# Linear specific heat and the effective mass: comments in the margin

**The claim.** For a normal Fermi liquid at fixed density, the specific heat $c_V$ and the entropy $s$, both per volume (per area in two dimensions), satisfy
$$c_V\simeq s\simeq\gamma T,\qquad \gamma=\frac{\pi^2}{3}k_B^2N(0)\qquad (T\to0).$$
Here $N(0)$ counts quasiparticle states of both spins per energy. The comments use a model two-dimensional channel with one valley.

**"Density of states": where $m^*$ comes in.** The effective mass is defined by $d\varepsilon/dk=\hbar^2k_F/m^*$ at the Fermi surface. The density is $n=k_F^2/2\pi$ in two dimensions and $n=k_F^3/3\pi^2$ in three. Dividing $dn/dk$ by $d\varepsilon/dk$ gives
$$N(0)=\frac{m^*}{\pi\hbar^2}\ \text{(2D)},\qquad N(0)=\frac{m^*k_F}{\pi^2\hbar^2}\ \text{(3D)}.$$
At equal density $k_F$ is the same with and without interaction, so $\gamma/\gamma_0=m^*/m$, where $\gamma_0$ belongs to free particles of band mass $m$.

**"Smallest model": what may be truncated.** The number of levels may not. Let a finite many-body spectrum have $D$ excited states, all within $B$ of the ground energy and at least $\Delta>0$ above it. Then
$$C=\frac{\langle E^2\rangle-\langle E\rangle^2}{k_BT^2}\le\frac{DB^2}{k_BT^2}e^{-\Delta/k_BT},$$
and $C/T\to0$. A nonzero $\gamma$ needs a continuum, so the truncation is made in the interaction.

**The model.** Label states by angle $\theta$ on the Fermi circle and by $\xi$, the quasiparticle energy at $T=0$ minus the chemical potential $\mu_0$. Let $\xi$ run over the whole real line with constant density of states $N$. The spin-independent interaction is built from the four functions $1,\cos\theta,\sin\theta,\xi$:
$$f=f_0+f_1\cos(\theta-\theta')+g\,\xi\xi',\qquad f_0,f_1,g>0.$$
With $\delta n=n-n_0$ and $\langle\cdot\rangle$ the angular average, define
$$a=N\!\int\!\langle\delta n\rangle d\xi,\quad u=N\!\int\!\xi\langle\delta n\rangle d\xi,\quad \mathbf p=N\!\int\!\langle(\cos\theta,\sin\theta)\,\delta n\rangle d\xi.$$
The energy per area is
$$e-e_0=\mu_0a+u+\tfrac12f_0a^2+\tfrac12f_1\mathbf p^2+\tfrac12gu^2.$$

**"The interaction drops out": not from $m^*$.** Impose Galilean invariance at the Fermi circle, where $g\xi\xi'$ vanishes. Shift every occupied wavevector by a small $\mathbf q$. The energy for adding a particle changes by $\hbar^2\mathbf k\cdot\mathbf q/m$. In quasiparticle terms it changes by $\hbar^2\mathbf k\cdot\mathbf q/m^*$ plus the interaction with the displaced circle, which is $(Nf_1/2)\,\hbar^2\mathbf k\cdot\mathbf q/m^*$. The factor $1/2$ is the angular average of $\cos^2\theta$. Equating the two,
$$\frac{m^*}{m}=1+\frac{F_1}{2},\qquad F_1=Nf_1.$$
Thus $f$ enters $\gamma$ through the ground-state velocity. What remains to be shown is that the thermal $\delta n$ adds nothing further at order $T$.

**"Minimise the free energy": the closed solution.** Entropy is that of independent occupations. Stationarity of $e-Ts-\mu a$ gives a Fermi function of $(\varepsilon-\mu)/k_BT$. For an isotropic state $\mathbf p=0$, and fixed density means $a=0$. Hence
$$\varepsilon-\mu_0=z\xi,\qquad z=1+gu,\qquad \mu=\mu_0.$$
The occupation minus the ground-state step is odd in $\xi$, so $a=0$ is indeed satisfied. Since $e$ is convex and $s$ strictly concave in $n$, this stationary state is the unique minimum. Its first moment is
$$u=2N\int_0^\infty\frac{\xi\,d\xi}{e^{z\xi/k_BT}+1}=\frac{\pi^2}{6}N\left(\frac{k_BT}{z}\right)^2.$$
Inserting this in $z=1+gu$ leaves a cubic:
$$z^2(z-1)=q,\qquad q=\frac{\pi^2}{6}gN(k_BT)^2,$$
$$z=\frac13+\frac23\cosh\!\left[\frac13\operatorname{arcosh}\!\left(1+\frac{27q}{2}\right)\right].$$
The entropy integral over $x=z\xi/k_BT$ equals $\pi^2/3$, so
$$s=\frac{\gamma T}{z},\qquad \gamma=\frac{\pi^2}{3}k_B^2N=\frac{\pi k_B^2m^*}{3\hbar^2}.$$

**"Hence $c_V=s$": equality of the leading terms.** The definition is $c_V=T\,(\partial s/\partial T)_n$. Differentiating the cubic gives $d\ln z/d\ln T=2(z-1)/(3z-2)$, and therefore
$$c_V=\frac{\gamma T}{3z-2}.$$
The energy route agrees: $de/dT=z\,du/dT$ yields the same expression. For small $q$,
$$s=\gamma T(1-q+\dots),\qquad c_V=\gamma T(1-3q+\dots).$$
Because $q\propto T^2$, the first correction to either quantity is of order $T^3$. The coefficients $f_0$ and $f_1$ do not appear at any temperature once $N$ is given.

**Numbers for the model channel.** Take assumed parameters $m=0.2\,m_e$, $F_1=1$, $F_0=Nf_0=2$ and $g=1/(NW^2)$ with assumed $W=10$ meV. Then $m^*/m=1.50$, and

- $\gamma_0=3.27 \times 10^{-9}$ J m$^{-2}$ K$^{-2}$ for free particles of mass $m$;
- $\gamma=4.91 \times 10^{-9}$ J m$^{-2}$ K$^{-2}$ for the liquid.

| $T$ (K) | $q$ | $z$ | $s/\gamma T$ | $c_V/\gamma T$ |
|---|---|---|---|---|
| 1 | 1.22 × 10⁻⁴ | 1.00012 | 0.99988 | 0.99963 |
| 10 | 0.0122 | 1.01193 | 0.98821 | 0.96545 |
| 50 | 0.305 | 1.20894 | 0.82717 | 0.61469 |

At 1 K the model's $c_V/T$ lies 0.037 percent below the limiting $\gamma$.

The curves for entropy and specific heat merge at 1 as $T\to0$, and on heating the specific heat falls away faster. Both are drawn from the closed solution as ratios to $\gamma T$, with $W=10$ meV held fixed.

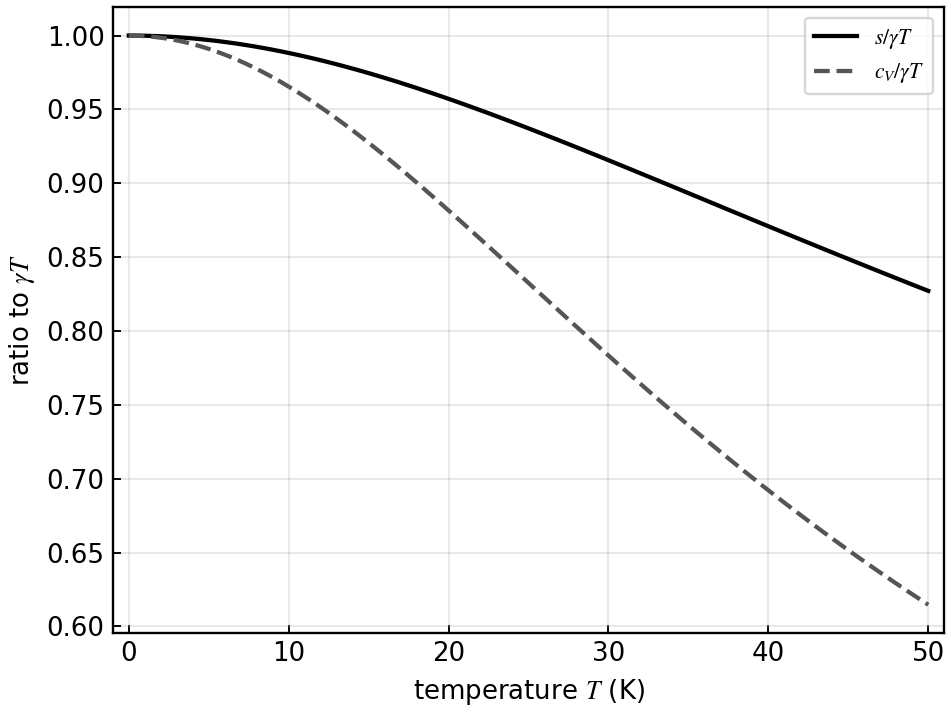

**"$f_0$ does nothing": in this response.** Add density $a$ at $T=0$ by filling states up to $\xi=a/N$. Then $u=a^2/2N$, and the second derivative of $e$ at $a=0$ is $1/N+f_0$. Hence
$$\frac{\partial n}{\partial\mu}=\frac{N}{1+F_0}.$$
The assumed $F_0$ multiplies this response by 0.333 and leaves $\gamma$ unchanged. Changing the density gives $\delta n$ a net weight; heating at fixed density does not.

**"No net weight": what it means in general.** The thermal $\delta n$ is not small at each energy: beside the Fermi level its magnitude approaches $1/2$. Its width is of order $k_BT$, and its two sides cancel. If $N(\xi)$ varies smoothly and $\mu$ is held fixed, free quasiparticles have
$$\int N(\xi)\,\delta n\,d\xi=\frac{\pi^2}{6}N'(0)(k_BT)^2+\dots,$$
which has no term of order $T$. At fixed density, a shift of $\mu$ removes this remainder too.

Now let the angle-averaged interaction $\bar f(\xi,\xi')$ be any smooth function. Expand it in $\xi'$ about zero. At fixed density the thermal energy shift is
$$\delta\varepsilon(\xi)=\int N(\xi')\bar f(\xi,\xi')\,\delta n(\xi')\,d\xi'
=\left.\frac{\partial\bar f}{\partial\xi'}\right|_{\xi'=0}\!\int N(\xi')\,\xi'\,\delta n(\xi')\,d\xi'+\dots$$
For the solution in which $\delta n$ keeps a width of order $k_BT$, the integral is of order $T^2$. So $\delta\varepsilon/k_BT$ vanishes as $T\to0$, and the Fermi function in the entropy integral keeps its free-quasiparticle form. This gives $s/T\to(\pi^2/3)k_B^2N(0)$ in two and three dimensions alike.

**Model against general statement.** In the model $\partial\bar f/\partial\xi'=g\xi$, so the shift is $gu\xi$, the term that makes $z$ differ from one. The limit $z\to1$ reproduces the general coefficient exactly, and with it
$$\frac{\gamma}{\gamma_0}=\frac{m^*}{m}=1+\frac{F_1}{2}=1.50$$
for the assumed $F_1$.